## Harmonic and intermodulation distortion at half the resonance

**Smallest model.** Take one photon variable $S$ and one carrier variable $N$, with pump $P$ above threshold, gain slope $g$, photon lifetime $\tau$ and a constant carrier damping rate $\Gamma$:

$$\dot S=g(N-N_{th})S,\qquad \dot N=P(t)-\frac{S}{\tau}-\Gamma(N-N_{th}).$$

At constant pump $P_0$ the steady state is $S_0=P_0\tau$. Define $y=S/S_0-1$, $j=P/P_0-1$, $\omega_R^2=gS_0/\tau$, $f_R=\omega_R/2\pi$, $\gamma=\Gamma/\omega_R$ and $\theta=\omega_R t$. Eliminating $N$ gives

$$\mathcal D\ln(1+y)+y=j,\qquad \mathcal D=\frac{d^2}{d\theta^2}+\gamma\frac{d}{d\theta}.$$

With the convention $e^{+i\nu\theta}$, $\nu=f/f_R$ and $u=\nu^2$, the operator $\mathcal D$ becomes $D_1=-u+i\gamma\nu$ at $f$ and $D_2=-4u+2i\gamma\nu$ at $2f$. The responses are $H(f)=1/(1+D_1)$ and $H(2f)=1/(1+D_2)$.

**Predict:** which term creates the second harmonic?

It is $-y^2/2$ in the logarithm. Let $y_1=m\cos\nu\theta$, where $m$ is the first-order optical depth per tone. The second order obeys $(1+\mathcal D)y_2=\mathcal D(y_1^2/2)$, so to leading order in $m$

$$\frac{2HD}{C}=\frac m4|D_2H(2f)|\;\to\; m\,u\,|H(2f)|.$$

The arrow means weak damping: $\gamma$ is dropped in the numerator and kept in $H$.

**Predict:** with two equal tones, which two routes lead to $2f_1-f_2$?

The third order obeys $(1+\mathcal D)y_3=\mathcal D(y_1y_2-y_1^3/3)$. One route mixes the harmonic $2f_1$ with $f_2$; the other is the direct cubic term. Let $f_2\to f_1=f$ while keeping the lines distinct; the second-order response at $f_1-f_2$ then vanishes, because $\mathcal D\to0$ there. The bracket has the complex amplitude

$$\frac{m^3}{8}D_2H(2f)-\frac{m^3}{4}=-\frac{m^3}{8}(2+D_2)H(2f).$$

Hence

$$\frac{IMD_3}{C}=\frac{m^2}{8}|D_1(2+D_2)H(f)H(2f)|\;\to\;\frac{m^2}{2}\left|u^2-\frac u2\right||H(f)H(2f)|.$$

**Predict:** at $f=f_R/2$, what limits $H(2f)$?

Here $u=1/4$ and $1+D_2=i\gamma$, so damping alone limits it: $|H(2f)|=1/\gamma$. The closed forms are

$$\frac{2HD}{C}=\frac{m}{4\gamma}\sqrt{1+\gamma^2},\qquad \frac{IMD_3}{C}=\frac{m^2}{8\gamma\sqrt{9+4\gamma^2}}\sqrt{(1+\gamma^2)(1+4\gamma^2)}.$$

The weak-damping statements give the same expressions without the final square roots.

**Numbers.** Assume a model laser with $f_R=$ 8 GHz and $\Gamma=$ 5 × 10⁹ s$^{-1}$, driven at 4.00 GHz with $m=$ 0.05. Then $\gamma=$ 0.0995 and $|H(2f)|=$ 10.1.

| Amplitude ratio | Full damping | Weak-damping statement |
|---|---|---|
| $2HD/C$ | 12.63 % | 12.57 % |
| $IMD_3/C$ | 0.1071 % | 0.1045 % |

**Last prediction:** what happens to the two columns as $\gamma\to0$ at fixed $m$?

Each ratio of full to weak-damping value tends to 1, since the final square roots do. In the weak-damping statement, halving $\gamma$ doubles $2HD/C$.

How do the two distortion ratios change when the drive frequency moves away from $f_R/2$? The plot shows both with full damping against $f$, in the limit $f_2\to f_1=f$ for $IMD_3/C$, with $f_R=$ 8 GHz, $\Gamma=$ 5 × 10⁹ s$^{-1}$ and $m=$ 0.05 held fixed. $2HD/C$ has a single peak near $f_R/2$, whereas $IMD_3/C$ peaks near both $f_R/2$ and $f_R$, with a dip between them near $u=1/2$, where the weak-damping factor $u^2-u/2$ vanishes.

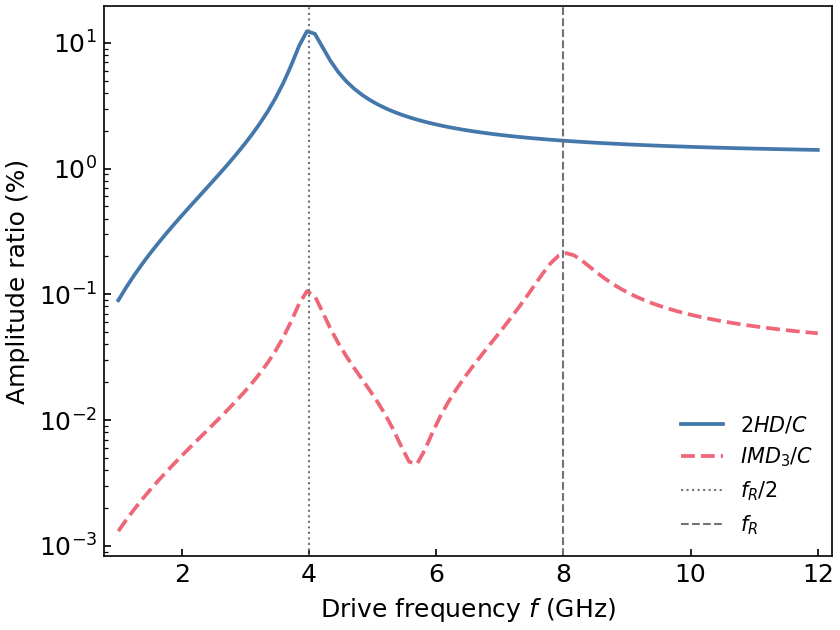

